INTERACTION OF TWO PARALLEL LONDON VORTICES: PROBLEMS AND SOLUTIONS

Conventions and premises for all problems

SI units are used. The superconductor is isotropic, uniform and unbounded, with penetration depth λ, and no field is applied. Vortices are straight lines along e_z, and their cores are treated as having zero width. A line carries the flux nΦ₀, where Φ₀ = h/(2e), e is the elementary charge, and n = +1 or −1 gives the direction of the flux along e_z. Energies and forces are per unit length of line. K₀ and K₁ are modified Bessel functions of the second kind, which for x > 0 have the representations

K₀(x) = ∫ exp(−x cosh t) dt,  K₁(x) = ∫ cosh t exp(−x cosh t) dt,  t from 0 to ∞.

Both are therefore positive, and differentiation of the first gives K₀′(x) = −K₁(x). Two further standard properties are used: (x K₁)′ = −x K₀, and x K₁(x) → 1 as x → 0.

PROBLEM 1. Field of one line

The London equation with a vortex at the origin is

B + μ₀λ² ∇×j = nΦ₀ δ²(ρ) e_z,

where ρ is the position in the xy plane and ρ its length. Find the field B(ρ) e_z and confirm its total flux.

Solution

Insert μ₀ j = ∇×B. Since ∇·B = 0, ∇×(∇×B) = −∇²B, and the equation becomes

B − λ²∇²B = nΦ₀ δ²(ρ).

Away from the line, with x = ρ/λ, this reads B″ + B′/x − B = 0. The solution that decays at large x is B = C K₀(x).

The constant C follows from integrating the equation over a disc of radius ρ and letting ρ → 0. The integral of B vanishes, because K₀ diverges only logarithmically. By the divergence theorem the other term gives

−λ² · 2πρ · dB/dρ = 2πλ² C x K₁(x) → 2πλ² C.

This must equal nΦ₀, so

B(ρ) = [nΦ₀/(2πλ²)] K₀(ρ/λ).

The total flux is nΦ₀ ∫ x K₀(x) dx, with x from 0 to ∞. Since x K₀ = −(x K₁)′, the integral is the value of x K₁ at 0 minus its value at ∞, which is 1 − 0 = 1. The flux is nΦ₀, as required.

PROBLEM 2. Isolating the interaction energy

Line 1 (sign n₁) is at r₁ and line 2 (sign n₂) is at r₂, with separation r = |r₂ − r₁| > 0. The free energy, made up of field energy and the kinetic energy of the supercurrent, is

F = (1/2μ₀) ∫ [B² + λ² |∇×B|²] d²ρ.

Identify the part that depends on r.

Solution

The London equation is linear, so the field is B = B₁ + B₂, each term being the result of Problem 1 centred on its own line. For a field B(x, y) e_z, |∇×B|² = |∇B|². Expanding the squares gives F = F₁₁ + F₂₂ + U₁₂, with

U₁₂ = (1/μ₀) ∫ [B₁B₂ + λ² ∇B₁·∇B₂] d²ρ.

The factor 1/2 has cancelled against the 2 of the cross terms.

For lines of zero width F₁₁ and F₂₂ diverge, because |∇B|² grows as 1/ρ² near a line. Replace each δ² by a narrow, round profile of fixed shape and unit integral. The self-energies are then finite. Each contains one field alone in a uniform, unbounded medium, so neither depends on r.

The cross term stays finite when the width of the profile goes to zero. Near either line its strongest singularity is of order 1/ρ, which is integrable in the plane. Hence U₁₂ is the interaction energy.

PROBLEM 3. Evaluating the interaction energy

Show that U₁₂ equals n₂Φ₀/μ₀ times the field of line 1 at line 2, and write it out.

Solution

Use the identity

∇B₁·∇B₂ = ∇·(B₁∇B₂) − B₁∇²B₂.

The divergence term integrates to zero. At infinity the fields decay exponentially. On a small circle of radius ε about line 1, B₁ grows as ln(1/ε) while the circumference is 2πε, so the contribution vanishes as ε → 0. The singularity of ∇²B₂ at line 2 is contained in its δ² source. Therefore

U₁₂ = (1/μ₀) ∫ B₁ [B₂ − λ²∇²B₂] d²ρ = (1/μ₀) ∫ B₁ n₂Φ₀ δ²(ρ − r₂) d²ρ = n₂Φ₀ B₁(r₂)/μ₀.

With the field from Problem 1,

U₁₂(r) = n₁n₂ [Φ₀²/(2πμ₀λ²)] K₀(r/λ).

The energy is positive for parallel lines (n₁n₂ = +1) and negative for antiparallel lines (n₁n₂ = −1). It tends to zero as r → ∞.

PROBLEM 4. Force and supercurrent

Find the force on line 2 at fixed n₁ and n₂. Show that it equals j₁ × n₂Φ₀ e_z, where j₁ is the current density of line 1 at the position of line 2.

Solution

Let e_r point from line 1 to line 2. The force is minus the gradient of the free energy with respect to r₂, and only U₁₂ contributes. With K₀′ = −K₁,

f₂ = −(dU₁₂/dr) e_r = n₁n₂ [Φ₀²/(2πμ₀λ³)] K₁(r/λ) e_r.

The current of line 1 follows from μ₀ j₁ = ∇×(B₁ e_z) = −(dB₁/dr) e_φ:

j₁ = n₁ [Φ₀/(2πμ₀λ³)] K₁(r/λ) e_φ.

Since e_φ × e_z = e_r,

j₁ × n₂Φ₀ e_z = n₁n₂ [Φ₀²/(2πμ₀λ³)] K₁(r/λ) e_r = f₂.

Because K₁ > 0, parallel lines repel and antiparallel lines attract. U₁₂ depends on r₂ − r₁ alone, so the force on line 1 is −f₂.

PROBLEM 5. An upper bound on the force

Show that |f₂| is smaller than Φ₀²/(2πμ₀λ²r) at every separation r > 0, and that the ratio of the two tends to 1 as r/λ → 0.

Solution

Write x = r/λ and take a factor 1/r out of the force:

|f₂| = [Φ₀²/(2πμ₀λ²r)] g(x),  g(x) = x K₁(x).

As x → 0, g → 1. Its derivative is g′(x) = −x K₀(x), which is negative for x > 0. Thus g starts at 1 and decreases, so g(x) < 1 for every x > 0. Both statements follow. The factor g(x) measures how far screening reduces the force below the 1/r law.

The force merges with the 1/r law at small separations and falls ever further below it as r/λ grows; at r = λ it is 0.60 of the bound. Both are plotted against r/λ in units of Φ₀²/(2πμ₀λ³), so the curves hold for any penetration depth.

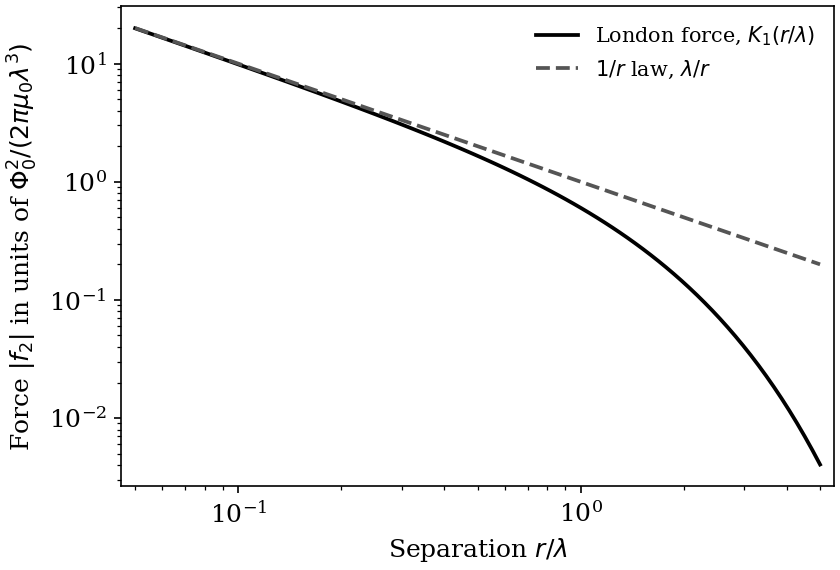

PROBLEM 6. Two vortices in NbTi

Two long parallel vortices are 100 nm apart in NbTi. Represent the alloy by the London model above with an assumed penetration depth λ = 250 nm. Find

(a) the interaction energy per unit length, and its value for a stretch of 1 μm;
(b) the current density of line 1 at line 2, and the force per unit length;
(c) the reduction of the force below the 1/r law;
(d) the energy released per unit length when the separation doubles;
(e) the changes if one vortex is reversed.

Solution

The results below belong to the model with the assumed λ. The reduced separation is x = r/λ = 0.400, and the flux quantum is Φ₀ = 2.068 × 10⁻¹⁵ Wb.

(a) The energy scale is Φ₀²/(2πμ₀λ²) = 8.66 × 10⁻¹² J/m, and K₀(x) = 1.11. Hence

U₁₂ = 9.66 × 10⁻¹² J/m.

A stretch of 1 μm contributes 60.3 eV.

(b) With K₁(x) = 2.18, the current density is

j₁ = Φ₀K₁(x)/(2πμ₀λ³) = 3.66 × 10¹⁰ A/m².

Multiplication by Φ₀ gives the force

f₂ = 7.57 × 10⁻⁵ N/m,

directed away from line 1. The lines repel.

(c) The factor is g(x) = x K₁(x) = 0.874. The 1/r law alone would give 8.66 × 10⁻⁵ N/m.

(d) At twice the separation the energy is 4.90 × 10⁻¹² J/m. The energy released is the difference,

U₁₂(r) − U₁₂(2r) = 4.76 × 10⁻¹² J/m,

which equals the work done by the repulsive force along the path.

(e) Reversing one vortex changes the sign of n₁n₂. The interaction energy becomes −9.66 × 10⁻¹² J/m. The force keeps its magnitude and now points towards the other line, so the vortices attract. Doubling the separation then requires the work that was released in (d).